# Busch's Gleason-type theorem for effects

## 1. Premises and statement

**Conventions.** $\mathcal H$ is a complex separable Hilbert space of dimension $d$, finite or infinite. The inner product is linear in its second argument. Operators are bounded, $I$ is the identity and $\|A\|$ is the operator norm. $A\ge0$ means $\langle\psi|A|\psi\rangle\ge0$ for all $\psi$; on a complex space such an operator is Hermitian. $A\le B$ means $B-A\ge0$. Every Hermitian $X$ obeys $-\|X\|I\le X\le\|X\|I$. Infinite sums of operators are strong limits of their partial sums.

- An **effect** is an operator $E$ with $0\le E\le I$.
- A **POVM** (positive operator-valued measure) is a finite or countable family of effects with sum $I$, one effect per outcome.
- A **projective measurement** is a POVM of mutually orthogonal projectors.
- A **density operator** is an operator $\rho\ge0$ with $\operatorname{Tr}\rho=1$.

**Measurement premises.** Every POVM describes a measurement. For a fixed preparation, the probability of an outcome is a number $v(E)\in[0,1]$ determined by its effect $E$, whichever POVM contains that effect (noncontextuality).

The probabilities in each POVM sum to one. The one-outcome POVM $\{I\}$ gives

$$v(I)=1.\tag{P1}$$

Let $E,F$ be effects with $E+F\le I$. The POVMs $\{E,F,I-E-F\}$ and $\{E+F,I-E-F\}$ share their last effect. Subtracting their normalisation conditions gives

$$v(E+F)=v(E)+v(F).\tag{P2}$$

Let $E_1,E_2,\dots$ be effects whose sum $E$ is an effect. The same comparison of $\{I-E,E_1,E_2,\dots\}$ with $\{I-E,E\}$ gives

$$v\Big(\sum_kE_k\Big)=\sum_kv(E_k).\tag{P3}$$

**Theorem (Busch).** Let $v$ map the effects on $\mathcal H$ to $[0,1]$ and satisfy (P1) and (P2). If $d$ is infinite, let it also satisfy (P3). Then there is a unique density operator $\rho$ such that

$$v(E)=\operatorname{Tr}(\rho E)\quad\text{for every effect }E.\tag{1}$$

Conversely, every density operator defines through (1) a map into $[0,1]$ that satisfies (P1), (P2) and (P3).

Sections 2 and 3 use (P1) and (P2) and hold in any dimension. Continuity of $v$ is not assumed.

## 2. From additivity to homogeneity

**Step 1: zero and order.** Setting $E=F=0$ in (P2) gives $v(0)=2v(0)$, so $v(0)=0$.

Let $E\le F$ be effects. Then $0\le F-E\le F\le I$, so $F-E$ is an effect. By (P2) and $v\ge0$,

$$v(F)=v(E)+v(F-E)\ge v(E).\tag{2}$$

Thus $v$ is monotone.

**Step 2: rational factors.** Take an effect $E$ and integers $0\le m\le n$ with $n\ge1$. A sum of up to $n$ copies of $E/n$ is at most $E$, hence an effect. Induction on (P2) gives

$$v(mE/n)=m\,v(E/n).$$

The case $m=n$ reads $v(E/n)=v(E)/n$. Therefore $v(rE)=r\,v(E)$ for every rational $r\in[0,1]$.

**Step 3: real factors.** Take a real $\lambda\in[0,1]$ and rationals $r,s$ with $0\le r\le\lambda\le s\le1$. Since $E\ge0$, we have $rE\le\lambda E\le sE$. By (2) and Step 2,

$$r\,v(E)\le v(\lambda E)\le s\,v(E).$$

The rationals are dense, so $r$ and $s$ can both be made to tend to $\lambda$. Hence

$$v(\lambda E)=\lambda\,v(E),\qquad0\le\lambda\le1.\tag{3}$$

## 3. Extension to a linear functional

**Step 4: positive operators.** For $A\ge0$ choose $c>0$ with $A\le cI$. Then $A/c$ is an effect. Define

$$f(A)=c\,v(A/c).\tag{4}$$

The value does not depend on $c$. For $c'\ge c$, equation (3) with $\lambda=c/c'$ gives

$$c'\,v(A/c')=c'\,v\Big(\frac{c}{c'}\,\frac Ac\Big)=c\,v(A/c).$$

For an effect we may take $c=1$, so $f$ extends $v$. Also $f(A)\ge0$.

For $A,B\ge0$ choose $c$ with $A+B\le cI$. This $c$ serves for $A$, for $B$ and for $A+B$, and (P2) gives

$$f(A+B)=c\,v(A/c)+c\,v(B/c)=f(A)+f(B).\tag{5}$$

For $\lambda>0$ the constant $\lambda c$ serves for $\lambda A$, so $f(\lambda A)=\lambda c\,v(A/c)=\lambda f(A)$. For $\lambda=0$ the same relation follows from $v(0)=0$.

**Step 5: Hermitian operators.** Every Hermitian $X$ is a difference $A-B$ of positive operators; one choice is $A=X+\|X\|I$, $B=\|X\|I$. Define

$$f(X)=f(A)-f(B).\tag{6}$$

Suppose $A-B=A'-B'$ with all four operators positive. Then $A+B'=A'+B$, and (5) gives $f(A)+f(B')=f(A')+f(B)$. So (6) does not depend on the decomposition. For $X\ge0$ the choice $B=0$ shows that it agrees with (4).

Adding decompositions of $X$ and $Y$ gives a decomposition of $X+Y$, so $f(X+Y)=f(X)+f(Y)$. Scaling a decomposition gives $f(\lambda X)=\lambda f(X)$ for $\lambda\ge0$. Exchanging $A$ and $B$ gives $f(-X)=-f(X)$. Hence $f$ is real-linear on Hermitian operators.

The operators $\|X\|I\pm X$ are positive and $f(I)=1$. Therefore $\|X\|\pm f(X)\ge0$, that is,

$$|f(X)|\le\|X\|.\tag{7}$$

Applied to $X=E-F$, this gives $|v(E)-v(F)|\le\|E-F\|$. Norm continuity of $v$ is thus a consequence of the premises.

**Step 6: all operators.** Every operator $Z$ has a unique decomposition $Z=X+iY$ with Hermitian parts

$$X=\frac{Z+Z^\dagger}{2},\qquad Y=\frac{Z-Z^\dagger}{2i}.$$

Define $f(Z)=f(X)+if(Y)$. This is real-linear by Step 5. Since $iZ=-Y+iX$,

$$f(iZ)=-f(Y)+if(X)=if(Z),$$

so $f$ is complex-linear. Both $\|X\|$ and $\|Y\|$ are at most $\|Z\|$, and (7) gives

$$|f(Z)|\le2\|Z\|.\tag{8}$$

The result so far: $v$ is the restriction to effects of a bounded linear functional $f$ that is non-negative on positive operators and has $f(I)=1$.

## 4. Finite dimension

**Step 7: trace form.** Fix an orthonormal basis $\{|k\rangle\}$ and define $\rho$ by its matrix elements,

$$\rho_{jk}=\langle j|\rho|k\rangle=f\big(|k\rangle\langle j|\big).\tag{9}$$

Any operator is a finite sum $Z=\sum_{j,k}Z_{kj}|k\rangle\langle j|$. By linearity,

$$f(Z)=\sum_{j,k}Z_{kj}\,\rho_{jk}=\operatorname{Tr}(\rho Z).$$

Restriction to effects gives (1).

**Step 8: $\rho$ is a density operator.** For a unit vector $\psi$ the projector $P_\psi=|\psi\rangle\langle\psi|$ is an effect. Hence

$$\langle\psi|\rho|\psi\rangle=\operatorname{Tr}(\rho P_\psi)=v(P_\psi)\ge0,$$

so $\rho\ge0$. By (P1), $\operatorname{Tr}\rho=v(I)=1$.

**Step 9: uniqueness.** Let $\rho$ be any density operator that satisfies (1). Its diagonal elements are $\rho_{jj}=v(P_j)$, with $P_j=|j\rangle\langle j|$. For $j\ne k$ put

$$|x\rangle=\frac{|j\rangle+|k\rangle}{\sqrt2},\qquad|y\rangle=\frac{|j\rangle+i|k\rangle}{\sqrt2}.$$

Using $\rho_{kj}=\rho_{jk}^*$,

$$v(P_x)=\tfrac12(\rho_{jj}+\rho_{kk})+\operatorname{Re}\rho_{jk},\qquad v(P_y)=\tfrac12(\rho_{jj}+\rho_{kk})-\operatorname{Im}\rho_{jk}.$$

Solving for the off-diagonal element,

$$\rho_{jk}=v(P_x)-i\,v(P_y)-\frac{1-i}{2}\big[v(P_j)+v(P_k)\big].\tag{10}$$

Every matrix element is fixed by $v$, so $\rho$ is unique. This argument holds in any dimension.

**Step 10: converse.** By the spectral theorem, a density operator in any dimension has the form $\rho=\sum_nr_n|\phi_n\rangle\langle\phi_n|$, with orthonormal $\phi_n$, $r_n\ge0$ and $\sum_nr_n=1$. Then

$$\operatorname{Tr}(\rho E)=\sum_nr_n\langle\phi_n|E|\phi_n\rangle$$

is a weighted mean of numbers in $[0,1]$ and equals 1 for $E=I$. Linearity of the trace gives (P2). For $E=\sum_kE_k$ the right side is a double sum of non-negative terms, whose order may be exchanged; this gives (P3).

The theorem is now proved for every finite $d$, including $d=2$. In finite dimension (P3) follows from (P1) and (P2).

## 5. Infinite dimension

Now assume (P3) as well, and keep the functional $f$ of Section 3.

**Step 11: the operator.** The form $(\phi,\psi)\mapsto f(|\psi\rangle\langle\phi|)$ is antilinear in $\phi$ and linear in $\psi$. By (8) its modulus is at most $2\|\phi\|\|\psi\|$. The Riesz representation theorem for bounded sesquilinear forms supplies a bounded operator $\rho$ with

$$\langle\phi|\rho|\psi\rangle=f\big(|\psi\rangle\langle\phi|\big).\tag{11}$$

Setting $\phi=\psi$ shows $\rho\ge0$. For an orthonormal basis, $\sum_kP_k=I$, so (P3) and (P1) give

$$\operatorname{Tr}\rho=\sum_kv(P_k)=v(I)=1.$$

Thus $\rho$ is of trace class and is a density operator.

**Step 12: arbitrary effects.** Let $E^{1/2}$ be the positive square root of an effect $E$, and put $E_k=E^{1/2}P_kE^{1/2}$. The partial sums obey

$$0\le\sum_{k\le n}E_k=E^{1/2}\Big(\sum_{k\le n}P_k\Big)E^{1/2}\le E\le I$$

and converge strongly to $E$. Each $E_k$ is an effect of the form $|\chi_k\rangle\langle\chi_k|$ with $|\chi_k\rangle=E^{1/2}|k\rangle$. By (P3) and (11),

$$v(E)=\sum_k\langle k|E^{1/2}\rho E^{1/2}|k\rangle=\operatorname{Tr}\big(E^{1/2}\rho E^{1/2}\big)=\operatorname{Tr}(\rho E).$$

The last equality is cyclicity of the trace, valid for a trace-class operator multiplied by bounded ones. Steps 9 and 10 give uniqueness and the converse. This completes the proof. ∎

**(P3) cannot be dropped.** The Hahn–Banach theorem supplies a Banach limit $L$: a positive linear functional on bounded real sequences that equals the ordinary limit on convergent ones. Apply it to the diagonal elements of an effect:

$$v_L(E)=L\big[(\langle k|E|k\rangle)_k\big].$$

This map takes values in $[0,1]$ and satisfies (P1) and (P2). For every unit vector, $|\langle k|\psi\rangle|^2\to0$ as $k\to\infty$, so $v_L(P_\psi)=0$. A representation (1) would then need $\rho=0$, which contradicts $\operatorname{Tr}\rho=1$.

## 6. Consequences

**Born rule.** Projectors are effects. A projective measurement $\{Q_m\}$ therefore has outcome probabilities $\operatorname{Tr}(\rho Q_m)$.

Suppose the preparation passes the test $P_\psi$ with certainty, $v(P_\psi)=1$. Complete $\psi$ to an orthonormal basis. Since $\operatorname{Tr}\rho=1$ and $\rho\ge0$, each other basis vector has $\langle k|\rho|k\rangle=\|\rho^{1/2}|k\rangle\|^2=0$, so $\rho|k\rangle=0$. Hence $\rho=P_\psi$, and for every unit vector $\phi$

$$v(P_\phi)=|\langle\phi|\psi\rangle|^2.$$

**Additivity on projectors does not suffice for $d=2$.** The projectors on $\mathbb C^2$ are $0$, $I$ and

$$P_{\mathbf n}=\tfrac12(I+\mathbf n\cdot\boldsymbol\sigma),$$

with $\mathbf n$ a real unit vector and $\boldsymbol\sigma$ the Pauli matrices. Since $\operatorname{Tr}(P_{\mathbf n}P_{\mathbf n'})=\tfrac12(1+\mathbf n\cdot\mathbf n')$, orthogonality requires $\mathbf n'=-\mathbf n$. Define

$$w(0)=0,\qquad w(I)=1,\qquad w(P_{\mathbf n})=\tfrac12(1+n_z^3).$$

The values lie in $[0,1]$ and $w(P_{\mathbf n})+w(P_{-\mathbf n})=1$. So $w$ is normalised and additive on orthogonal projectors.

Take three unit vectors in the $xz$ plane,

$$\mathbf n_l=\big(\sin\tfrac{2\pi l}{3},\,0,\,\cos\tfrac{2\pi l}{3}\big),\qquad l=0,1,2.$$

They sum to zero, so the effects $\tfrac23P_{\mathbf n_l}$ form a POVM. Their $z$ components are $1,-\tfrac12,-\tfrac12$. An extension of $w$ to effects satisfying (P1) and (P2) would obey (3), and would give this POVM the total probability

$$\tfrac23\big(1+\tfrac7{16}+\tfrac7{16}\big)=\tfrac54\ne1.$$

No such extension exists, and by Step 10 $w$ is not of the form (1). Additivity on effects excludes an assignment that additivity on projectors admits.

## 7. Illustration: nine-outcome SIC-POVM on a transmon qutrit

**Model.** Treat the transmon as a three-level system with orthonormal levels $|0\rangle,|1\rangle,|2\rangle$, so that $d=3$. Level labels are taken modulo 3, and $\omega=e^{2\pi i/3}$. Assume that the readout realises the nine effects

$$E_{ab}=\tfrac13\Pi_{ab},\qquad\Pi_{ab}=|\psi_{ab}\rangle\langle\psi_{ab}|,\qquad|\psi_{ab}\rangle=\frac{|a+1\rangle-\omega^b|a+2\rangle}{\sqrt2},$$

with $a,b\in\{0,1,2\}$. Write $\mu$ or $\nu$ for a pair $ab$.

**Normalisation.** In the sum over $b$ the cross terms cancel, because $\sum_b\omega^b=0$. This leaves $\sum_b\Pi_{ab}=\tfrac32(I-P_a)$. Summing over $a$ gives $\sum_\mu\Pi_\mu=3I$, so the $E_\mu$ form a POVM.

**Symmetry.** For equal $a$ and $b\ne b'$ the overlap is $\tfrac12(1+\omega^{b'-b})$, of modulus $\tfrac12$. For different $a$ the two vectors share one level, and the modulus is again $\tfrac12$. Hence

$$\operatorname{Tr}(\Pi_\mu\Pi_\nu)=\tfrac14(3\delta_{\mu\nu}+1).\tag{12}$$

**Completeness.** Suppose $\sum_\mu c_\mu\Pi_\mu=0$. The trace gives $\sum_\mu c_\mu=0$, and the trace against $\Pi_\nu$ then gives $c_\nu=0$. The nine projectors are therefore a basis of the nine-dimensional real space of Hermitian operators. With (12), this makes the POVM symmetric and informationally complete (SIC).

**Reconstruction.** Put $p_\mu=v(E_\mu)$. By the theorem, $p_\mu=\tfrac13\operatorname{Tr}(\rho\Pi_\mu)$. Expand $\rho=\sum_\mu c_\mu\Pi_\mu$, where unit trace requires $\sum_\mu c_\mu=1$. Equation (12) gives $3p_\nu=\tfrac14(3c_\nu+1)$, so $c_\nu=4p_\nu-\tfrac13$ and

$$\rho=4\sum_\mu p_\mu\Pi_\mu-I.\tag{13}$$

The nine probabilities thus fix $v$ on every effect $F$:

$$v(F)=\sum_\mu\big(4p_\mu-\tfrac13\big)\operatorname{Tr}(\Pi_\mu F).\tag{14}$$

Taking $F=\rho$ gives the purity,

$$\operatorname{Tr}\rho^2=12\sum_\mu p_\mu^2-1.\tag{15}$$

For any nine real numbers with sum 1, the operator (13) has unit trace and returns $\operatorname{Tr}(\rho E_\nu)=p_\nu$, by (12). The theorem and its converse then give a criterion: the list extends to a map $v$ obeying (P1) and (P2) if and only if the operator (13) is positive.

**Matrix elements.** Inserting $\psi_{ab}$ in (1),

$$p_{ab}=\tfrac16\big[1-\rho_{aa}-2\operatorname{Re}(\omega^b\rho_{a+1,a+2})\big].$$

Summing over $b$ with weights $1$ and $\omega^{-b}$ inverts this:

$$\rho_{aa}=1-2\sum_bp_{ab},\qquad\rho_{a+1,a+2}=-2\sum_b\omega^{-b}p_{ab}.\tag{16}$$

**A second measurement.** Consider the orthonormal basis $|u_m\rangle=\sum_j\omega^{mj}|j\rangle/\sqrt3$, $m=0,1,2$. The overlap $|\langle\psi_{ab}|u_m\rangle|^2=\tfrac16|1-\omega^{m-b}|^2$ is $0$ for $b=m$ and $\tfrac12$ otherwise. Six terms survive in (14), and

$$v(P_{u_m})=2\Big(1-\sum_ap_{am}\Big)-1=1-2\sum_ap_{am}.\tag{17}$$

**Numbers.** Take the following made-up readings, which sum to 1, as the outcome probabilities of the model qutrit.

| $p_{ab}$ | $b=0$ | $b=1$ | $b=2$ |
|---|---|---|---|
| $a=0$ | 0.03 | 0.13 | 0.09 |
| $a=1$ | 0.06 | 0.11 | 0.18 |
| $a=2$ | 0.04 | 0.21 | 0.15 |

Equation (16) gives the populations $\rho_{00}$ = 0.500, $\rho_{11}$ = 0.300 and $\rho_{22}$ = 0.200, and the coherences:

| Element | Real part | Imaginary part |
|---|---|---|
| $\rho_{01}$ | 0.280 | 0.104 |
| $\rho_{12}$ | 0.160 | 0.069 |
| $\rho_{20}$ | 0.170 | -0.121 |

The eigenvalues of $\rho$ are 0.059, 0.109 and 0.831. All are positive, so the readings extend to a unique probability assignment on all effects. The purity (15) is 0.706, below 1, so the state is mixed. By (17), the projective measurement in the basis $u_0,u_1,u_2$ has probabilities 0.74, 0.10 and 0.16.

Now exchange the entries $p_{11}$ and $p_{12}$. The list remains non-negative and normalised, and it gives the same populations and the same value of (15). Equation (17), however, assigns to $P_{u_1}$ the negative value -0.04, and the operator (13) has the negative eigenvalue -0.058. The exchanged list is a probability distribution on nine outcomes that no map $v$ from effects to $[0,1]$ obeying (P1) and (P2) produces.

The plot below follows the smallest eigenvalue of the operator (13) and the value (17) of $v(P_{u_1})$ as $p_{11}$ is replaced by $p_{11}+t$ and $p_{12}$ by $p_{12}-t$, with the other seven readings fixed, so that $t=0$ is the original list and $t$ = 0.07 the exchanged one. The eigenvalue turns negative at $t$ = 0.039, while $v(P_{u_1})$ does so only at $t$ = 0.050. Between these values the list already fails to extend to all effects, although the probability it assigns to $P_{u_1}$ is still positive.

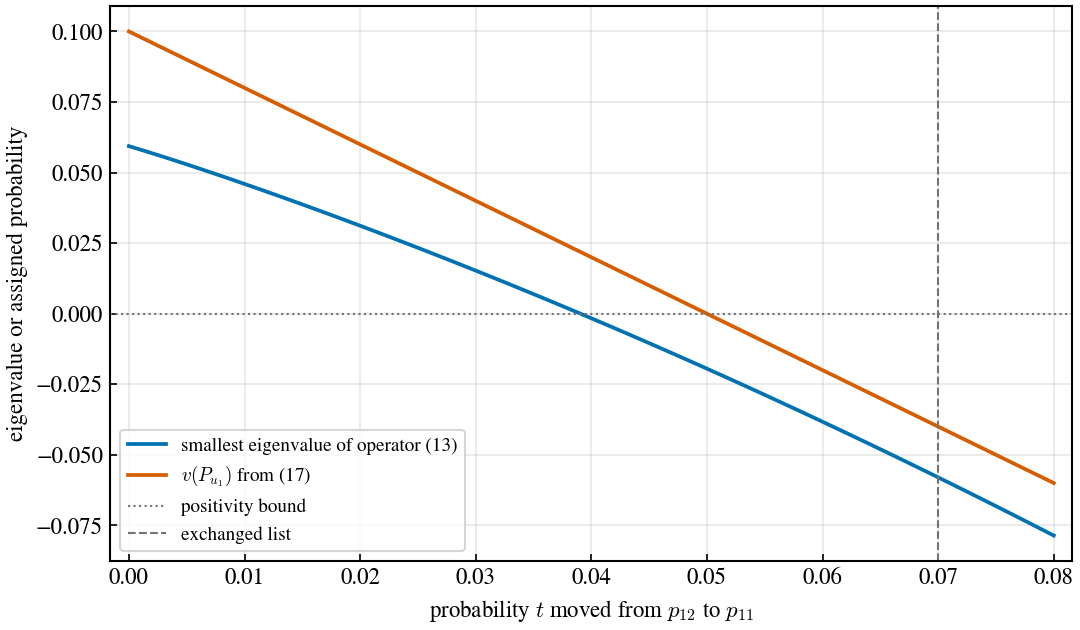

